Dear colleague,

The dipolar couplings of a rigid solute in your nematic sample are linear functions of one symmetric, traceless matrix, the Saupe order matrix. I derive this below, together with the bounds on its elements and the number of them that molecular symmetry leaves free. The first route uses Cartesian tensors; the second uses spherical harmonics and group characters.

## Conventions and the statement

The laboratory axes are $X,Y,Z$, with both the static field and the nematic director along $Z$. Orthonormal axes $x,y,z$, indexed by $a,b$, are fixed in the molecule. The unit vector $\mathbf n$ along $Z$ has molecular components $n_a=\cos\theta_a$. As the molecule turns, $\mathbf n$ moves over the unit sphere of the molecular frame with a normalised, non-negative distribution $f(\mathbf n)$. Angle brackets denote the orientational average, and $P_2(u)=(3u^2-1)/2$.

Nuclei $i$ and $j$ have spin 1/2, dimensionless spin operators $\mathbf I_i,\mathbf I_j$ and gyromagnetic ratios $\gamma_i,\gamma_j$. The vector joining them has length $r$ and direction $\mathbf e$, with molecular components $e_a=\cos\phi_a$. In SI units their point-dipole interaction is

$$\frac{H}{h}=K\left[\mathbf I_i\cdot\mathbf I_j-3(\mathbf I_i\cdot\mathbf e)(\mathbf I_j\cdot\mathbf e)\right],\qquad K=\frac{\mu_0\gamma_i\gamma_j\hbar}{8\pi^2r^3}.\tag{1}$$

The constant $K$ is the energy $\mu_0\gamma_i\gamma_j\hbar^2/4\pi r^3$ divided by $h=2\pi\hbar$, so it is in hertz. Both routes share three premises.

1. The molecule is rigid: $r$ and the $e_a$ are constants.
2. Reorientation is fast, with a correlation time $\tau$ such that $2\pi|K|\tau\ll1$, and the spins are taken to evolve under the orientational average of (1).
3. Each operation $g$ of the molecular point group leaves the distribution unchanged: $f(g\mathbf n)=f(\mathbf n)$.

Define the order matrix by

$$S_{ab}=\tfrac12\left\langle3\cos\theta_a\cos\theta_b-\delta_{ab}\right\rangle.\tag{2}$$

The claim is that the averaged interaction is

$$\frac{\bar H}{h}=D_{ij}\left(3I_{iZ}I_{jZ}-\mathbf I_i\cdot\mathbf I_j\right),\qquad D_{ij}=-K\sum_{a,b}S_{ab}\cos\phi_a\cos\phi_b,\tag{3}$$

that $S$ is symmetric and traceless, with

$$-\tfrac12\le S_{aa}\le1,\qquad |S_{ab}|\le\tfrac34\quad(a\ne b),\tag{4}$$

and that the number $N$ of its independent elements is as follows. Point groups are written in upright letters.

| Point group | $N$ |
|---|---|
| $\mathrm{C_1,\ C_i}$ | 5 |
| $\mathrm{C_s,\ C_2,\ C_{2h}}$ | 3 |
| $\mathrm{C_{2v},\ D_2,\ D_{2h}}$ | 2 |
| One principal axis of order 3 or more, proper or improper ($\mathrm{S_4}$ and $\mathrm{D_{2d}}$ included) | 1 |
| Cubic and icosahedral groups | 0 |

You can match the normalisation of $D_{ij}$ to a spectrum through an isolated pair with equal Larmor frequencies. The spin operator in (3) has the eigenvalue $1/2$ on the two outer triplet states and $-1$ on the central one. The two allowed transitions are therefore shifted by $\pm3D_{ij}/2$, and the doublet splitting is $3|D_{ij}|$.

## First route: Cartesian tensors

The additional premise here is that the phase is axially symmetric about $Z$.

**A lemma.** For a real symmetric $3\times3$ matrix $W$, form

$$w_1=W_{13}+iW_{23},\qquad w_2=W_{11}-W_{22}+2iW_{12}.$$

A rotation by $\psi$ about the third axis multiplies the combination $v_1+iv_2$ of any vector by $e^{i\psi}$ and leaves $v_3$ unchanged. Since $w_1$ transforms like $(v_1+iv_2)v_3$ and $w_2$ like $(v_1+iv_2)^2$, they acquire the factors $e^{i\psi}$ and $e^{2i\psi}$. For $\psi=2\pi/p$ with an integer $p\ge3$, both factors differ from 1. Invariance under such a rotation then forces $w_1=w_2=0$, and a traceless $W$ takes the form

$$W=W_{33}\,\mathrm{diag}\left(-\tfrac12,-\tfrac12,1\right).\tag{5}$$

**The coupling.** With laboratory indices $A,B$, equation (1) reads

$$\frac Hh=-2K\sum_{A,B}U_{AB}I_{iA}I_{jB},\qquad U_{AB}=\tfrac12\left(3e_Ae_B-\delta_{AB}\right).$$

The average $\langle U\rangle$ is symmetric and traceless, and the symmetry of the phase makes it invariant under every rotation about $Z$. By the lemma it has the form (5), with $\langle U_{ZZ}\rangle=t=\langle P_2(\mathbf e\cdot\mathbf n)\rangle$. Hence

$$\frac{\bar H}{h}=-Kt\left(2I_{iZ}I_{jZ}-I_{iX}I_{jX}-I_{iY}I_{jY}\right)=-Kt\left(3I_{iZ}I_{jZ}-\mathbf I_i\cdot\mathbf I_j\right).$$

Now evaluate the scalar product in the molecular frame, $\mathbf e\cdot\mathbf n=\sum_ae_an_a$, and write $1=\sum_{a,b}e_ae_b\delta_{ab}$. Rigidity lets the $e_a$ pass outside the average:

$$t=\sum_{a,b}e_ae_b\,\tfrac12\langle3n_an_b-\delta_{ab}\rangle=\sum_{a,b}S_{ab}\cos\phi_a\cos\phi_b.$$

With $D_{ij}=-Kt$ this is (3). The matrix $S$ is symmetric because $n_an_b=n_bn_a$, and traceless because $\sum_an_a^2=1$.

**The bounds.** From $0\le n_a^2\le1$ we get $-1/2\le S_{aa}\le1$. For $a\ne b$, the inequality $(|n_a|-|n_b|)^2\ge0$ gives

$$|n_an_b|\le\tfrac12\left(n_a^2+n_b^2\right)\le\tfrac12,$$

so that $|S_{ab}|=\tfrac32|\langle n_an_b\rangle|\le3/4$. The diagonal limits are reached when $\mathbf n$ is fixed along the axis $a$ or confined to the plane perpendicular to it. The off-diagonal limits are reached when $\mathbf n$ is fixed along a bisector of the axes $a$ and $b$.

The elements also constrain one another. Because $\langle n_a^2\rangle=\tfrac23(S_{aa}+\tfrac12)$, the Cauchy–Schwarz inequality gives

$$S_{ab}^2\le\left(S_{aa}+\tfrac12\right)\left(S_{bb}+\tfrac12\right)\qquad(a\ne b).$$

The diagonal bound holds in any molecular frame, including the principal frame, so each eigenvalue $\lambda_k$ of $S$ is at least $-1/2$. Conversely, take any symmetric traceless matrix with this property. The weights $(2\lambda_k+1)/3$ are non-negative and sum to 1, and placing them on its three principal directions gives a distribution that reproduces the matrix. You can thus decide from its eigenvalues whether a fitted matrix is an order matrix.

**The count.** Premise 3 implies $S=gSg^{\mathsf T}$ for each operation $g$. This condition is the same for $g$ and $-g$, so inversion imposes nothing. For $\mathrm{C_1}$ and $\mathrm{C_i}$, six elements less one trace condition leave five.

A twofold axis along $z$ is $g=\mathrm{diag}(-1,-1,1)$, and the mirror perpendicular to $z$ is its negative. Either one reverses the signs of $S_{xz}$ and $S_{yz}$, which must therefore vanish. For $\mathrm{C_s}$, $\mathrm{C_2}$ and $\mathrm{C_{2h}}$ there remain $S_{zz}$, $S_{xx}-S_{yy}$ and $S_{xy}$.

A second twofold axis along $x$, or a mirror perpendicular to $x$, removes $S_{xy}$ as well. For $\mathrm{C_{2v}}$, $\mathrm{D_2}$ and $\mathrm{D_{2h}}$ the matrix is diagonal in the symmetry axes, and two elements remain.

A proper axis of order 3 or more gives the form (5). Among the improper axes of order 3 or more, the fourfold one is the single case whose powers include no such proper rotation; its negative is a fourfold rotation, so it gives (5) too. The other operations of a group with one principal axis send $z$ to $\pm z$ and preserve (5), leaving $S_{zz}$ free.

A cubic or icosahedral group has non-parallel threefold axes, and $S$ must have the form (5) about each. A nonzero matrix of that form has one non-degenerate eigenvalue, whose eigenvector lies along the axis. It cannot lie along two different axes, so $S=0$.

## Second route: spherical harmonics and characters

Here I drop the axial symmetry of the phase and assume a high field instead. With signed Larmor frequencies $\nu_i,\nu_j$, the magnitudes $|\nu_i|$, $|\nu_j|$ and $|\nu_i+\nu_j|$ are taken to be much larger than $|K|$, and the coupling is treated in first order.

**The coupling.** Let $y_m=\sqrt{4\pi/5}\,Y_{2m}$, with Condon–Shortley phases. For a unit vector $\mathbf u$ in any right-handed frame,

$$y_0=\tfrac12(3u_3^2-1),\quad y_{\pm1}=\mp\sqrt{\tfrac32}\,u_3(u_1\pm iu_2),\quad y_{\pm2}=\sqrt{\tfrac38}\,(u_1\pm iu_2)^2.$$

With $I_\pm=I_X\pm iI_Y$, define the rank-two spin operators

$$V_0=\frac{3I_{iZ}I_{jZ}-\mathbf I_i\cdot\mathbf I_j}{\sqrt6},\quad V_{\pm1}=\mp\tfrac12\left(I_{i\pm}I_{jZ}+I_{iZ}I_{j\pm}\right),\quad V_{\pm2}=\tfrac12I_{i\pm}I_{j\pm}.$$

Insert $\mathbf I\cdot\mathbf e=I_Ze_Z+\tfrac12(I_+e_-+I_-e_+)$, where $e_\pm=e_X\pm ie_Y$, into (1) and collect terms by the change of total spin projection. With $\mathbf e$ in laboratory components, the result is

$$\frac Hh=-\sqrt6\,K\sum_{q=-2}^{2}y_q^*(\mathbf e)\,V_q.\tag{6}$$

These operators obey $[I_{iZ}+I_{jZ},V_q]=qV_q$. Those with $q=\pm1$ connect Zeeman levels separated by one Larmor frequency, and those with $q=\pm2$ connect levels separated by the sum of the two. Neither kind contributes in first order. Keeping $q=0$ and averaging gives the spin operator of (3), with the coefficient

$$D_{ij}=-K\,G(\mathbf e),\qquad G(\mathbf e)=\langle P_2(\mathbf e\cdot\mathbf n)\rangle.$$

The addition theorem of spherical harmonics, applied in the molecular frame, separates the fixed direction from the moving one:

$$G(\mathbf e)=\sum_{m=-2}^{2}y_m^*(\mathbf e)\,s_m,\qquad s_m=\langle y_m(\mathbf n)\rangle.\tag{7}$$

Since $s_{-m}=(-1)^ms_m^*$, the $s_m$ amount to five real numbers. Up to normalisation they are the rank-two coefficients in the expansion of $f$ in spherical harmonics. By orthogonality, the other ranks of $f$ do not enter your couplings.

Extend $G$ off the unit sphere by $G(\mathbf v)=|\mathbf v|^2G(\mathbf v/|\mathbf v|)$. By (7) it is a combination of solid harmonics of degree two, hence a quadratic form $\sum_{a,b}A_{ab}v_av_b$ with symmetric $A$ that satisfies Laplace's equation. As $\nabla^2G=2\,\mathrm{tr}A$, the matrix $A$ is traceless. To identify it, differentiate $G(\mathbf v)=\tfrac12\langle3(\mathbf v\cdot\mathbf n)^2-|\mathbf v|^2\rangle$ twice:

$$A_{ab}=\frac12\frac{\partial^2G}{\partial v_a\partial v_b}=\tfrac12\langle3n_an_b-\delta_{ab}\rangle=S_{ab}.$$

This proves (3), and also that $S$ is symmetric and traceless. The explicit $y_m$ convert one set of order parameters into the other:

$$s_0=S_{zz},\qquad s_1=-\sqrt{\tfrac23}\,(S_{xz}+iS_{yz}),\qquad s_2=\frac{S_{xx}-S_{yy}+2iS_{xy}}{\sqrt6}.$$

**The bounds.** On the interval from $-1$ to $1$, the polynomial $P_2$ ranges from $-1/2$ to $1$. Its average with a non-negative weight lies in the same range, so $-1/2\le G(\mathbf e)\le1$ for every direction. Taking $\mathbf e$ along the axis $a$ gives the bound on $S_{aa}$. Along the two bisectors $\mathbf u_\pm=(\hat{\mathbf a}\pm\hat{\mathbf b})/\sqrt2$ of a pair of axes,

$$G(\mathbf u_\pm)=\tfrac12(S_{aa}+S_{bb})\pm S_{ab}.$$

Thus $S_{ab}$ is half the difference of two numbers that lie in an interval of length $3/2$, and $|S_{ab}|\le3/4$. This completes (4). The same range of $G$ confines a coupling with $K>0$ to $-K\le D_{ij}\le K/2$.

**The count.** The five functions $y_m$ carry a representation of the point group, and real combinations of them make it a real representation. Premise 3 says that the vector of their averages is invariant. The group average of the representation matrices is the projector onto the invariant vectors, so $N$ is its trace, which is the mean character.

A rotation by $\psi$ about $z$ multiplies $y_m$ by $e^{im\psi}$, and the trace does not depend on the direction of the axis. For a group of order $|\mathcal G|$, therefore,

$$N=\frac1{|\mathcal G|}\sum_g\chi(g),\qquad\chi(\psi)=1+2\cos\psi+2\cos2\psi.\tag{8}$$

The $y_m$ are even under inversion, so an improper $g$ has the character of the rotation $-g$. The map $g\mapsto(\det g)\,g$ is a homomorphism onto a group of proper rotations and covers each element equally often. We may therefore evaluate (8) on that image. The finite rotation groups are $\mathrm C_p$, $\mathrm D_p$, $\mathrm T$, $\mathrm O$ and $\mathrm I$.

For $\mathrm C_p$, the mean of $e^{im\psi}$ is 1 when $p$ divides $m$ and 0 otherwise. Counting such $m$ between $-2$ and $2$ gives $N=5$ for $p=1$, $N=3$ for $p=2$ and $N=1$ for $p\ge3$.

The group $\mathrm D_p$ adds $p$ twofold rotations, each with $\chi=1$. Hence $N(\mathrm D_p)=[N(\mathrm C_p)+1]/2$, which is 2 for $p=2$ and 1 for $p\ge3$.

For the remaining groups, the character is 5 for the identity, 1 for twofold rotations, $-1$ for threefold and fourfold rotations, and 0 for fivefold ones. Summing in that order,

$$N(\mathrm T)=\frac{5+3-8}{12}=0,\quad N(\mathrm O)=\frac{5+9-8-6}{24}=0,\quad N(\mathrm I)=\frac{5+15-20}{60}=0.$$

The first three rows of the table map onto $\mathrm{C_1}$, $\mathrm{C_2}$ and $\mathrm{D_2}$ respectively. The fourth maps onto $\mathrm C_p$ or $\mathrm D_p$ with $p\ge3$; in particular $\mathrm{S_4}$ goes to $\mathrm{C_4}$ and $\mathrm{D_{2d}}$ to $\mathrm{D_4}$. The last maps onto $\mathrm T$, $\mathrm O$ or $\mathrm I$, and the table is recovered.

These $N$ parameters can be varied independently. For any sufficiently small invariant set $s_m$, the function $f=[1+5G(\mathbf n)]/4\pi$ built from (7) is positive and satisfies premise 3, and by orthogonality it has those $s_m$ as its averages.

## A model of o-dichlorobenzene

Take a planar model with the substitution pattern of o-dichlorobenzene. Four equal nuclei occupy adjacent corners of a regular hexagon of side $R$, and two equal substituents lie towards the other corners, so the group is $\mathrm{C_{2v}}$. Put $z$ along the twofold axis and $y$ normal to the ring. Nuclei 1 to 4 then have $(x,z)/R$ equal to $(-1,0)$, $(-1/2,\sqrt3/2)$, $(1/2,\sqrt3/2)$ and $(1,0)$.

I assume $R$ = 0.25 nm and $\gamma=g_N\mu_N/\hbar$, where $\mu_N$ is the nuclear magneton and the assumed $g_N$ is 5.6. The constant $K$ at $r=R$ is then $K_0$ = 7.73 kHz. I also assume $S_{xx}$ = 0.04 and $S_{zz}$ = 0.12, so that $S_{yy}$ = −0.16. Equation (3) gives these couplings for the model:

| Pairs | $r/R$ | $-D_{ij}/K_0$ | $D_{ij}$ in Hz |
|---|---|---|---|
| 12 and 34 | $1$ | $(S_{xx}+3S_{zz})/4$ | −773 |
| 13 and 24 | $\sqrt3$ | $(3S_{xx}+S_{zz})/(12\sqrt3)$ | −89.2 |
| 14 | $2$ | $S_{xx}/8$ | −38.6 |
| 23 | $1$ | $S_{xx}$ | −309 |

Two signed couplings give you the order matrix:

$$S_{xx}=-\frac{D_{23}}{K_0},\qquad S_{zz}=\frac{D_{23}-4D_{12}}{3K_0}.$$

The other two test the assumed shape, because the order parameters cancel from

$$D_{14}=\frac{D_{23}}8,\qquad D_{13}=\frac{D_{12}+2D_{23}}{9\sqrt3}.$$

Every coupling depends on $S$ and $R$ through $S/R^3$, so you must supply one length to fix the magnitude of $S$.

The angle $\phi_z$ between an internuclear vector in the ring plane and the twofold axis alone sets the scaled coupling $D_{ij}(r/R)^3=-K_0(S_{xx}\sin^2\phi_z+S_{zz}\cos^2\phi_z)$, plotted here for $S_{xx}$ = 0.04, $S_{zz}$ = 0.12 and $K_0$ = 7.73 kHz. The curve runs from $-K_0S_{zz}$ = −927 Hz along the axis to $-K_0S_{xx}$ = −309 Hz perpendicular to it. All six pairs lie on this one curve, and the parallel pairs 14 and 23 share a point.

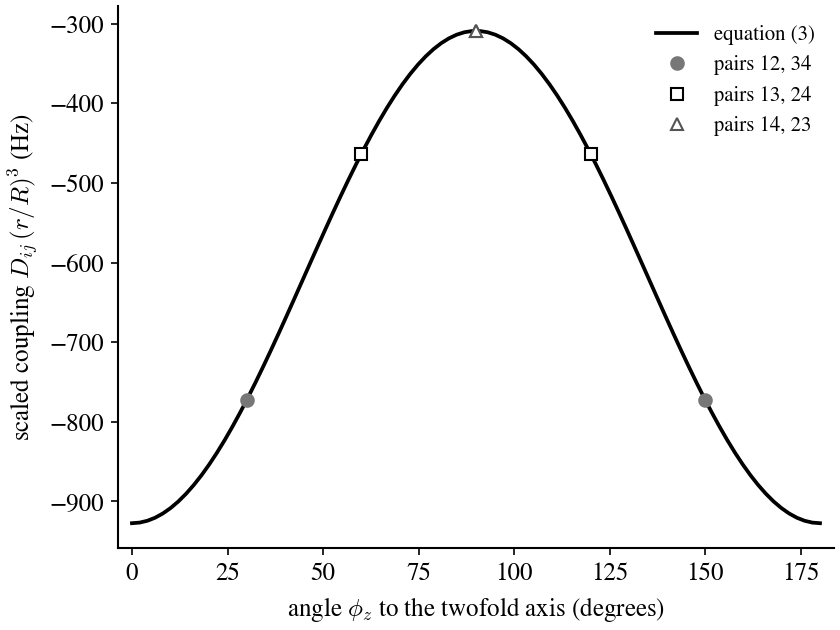

## What each route assumes

**Both routes** use the point-dipole interaction (1) and fast averaging. They use rigidity to take $r$ and $\mathbf e$ outside the average, which makes a single matrix serve all pairs. The bounds follow from the definition (2) and from $f$ being normalised and non-negative. Premise 3 enters in the count alone.

That premise follows from the symmetry of molecule and phase. Let the rotation $Q$ take molecular components to laboratory ones, so that $\mathbf n=Q^{\mathsf T}\hat{\mathbf Z}$. For a proper $g$, the orientations $Q$ and $Qg$ describe the same configuration and are equally probable. For an improper $g$, suppose that the phase is unchanged by a reflection $\sigma$ in a plane containing $Z$, as in an achiral uniaxial nematic. The reflected configuration then has the same probability, and its orientation is the proper rotation $\sigma Qg$. In both cases $\mathbf n$ is replaced by $g^{\mathsf T}\mathbf n$. The table for groups with improper operations thus rests on this mirror symmetry of the phase as well.

**The first route** assumes axial symmetry about the field. That symmetry makes the terms with $q\ne0$ in (6) average to zero, so the route needs no condition on the field strength. Its count uses the explicit matrices of the symmetry operations, and so it also tells you which elements vanish.

**The second route** assumes a high field and first-order perturbation theory. It needs no axial symmetry, provided that $\mathbf n$ in (2) is the field direction. Its count uses the addition theorem, the character projection and the list of finite rotation groups, and needs no choice of molecular axes.

**The two sets of premises together** cover a uniaxial phase whose director $\mathbf d$ makes an angle $\beta$ with the field. Refer $S$ and $t$ to the director. The lemma gives $\langle U\rangle=t\,(3\mathbf d\mathbf d^{\mathsf T}-\mathbb 1)/2$, and the high-field step retains its $ZZ$ element, $tP_2(\cos\beta)$. Every coupling in (3) is then multiplied by the same factor $P_2(\cos\beta)$.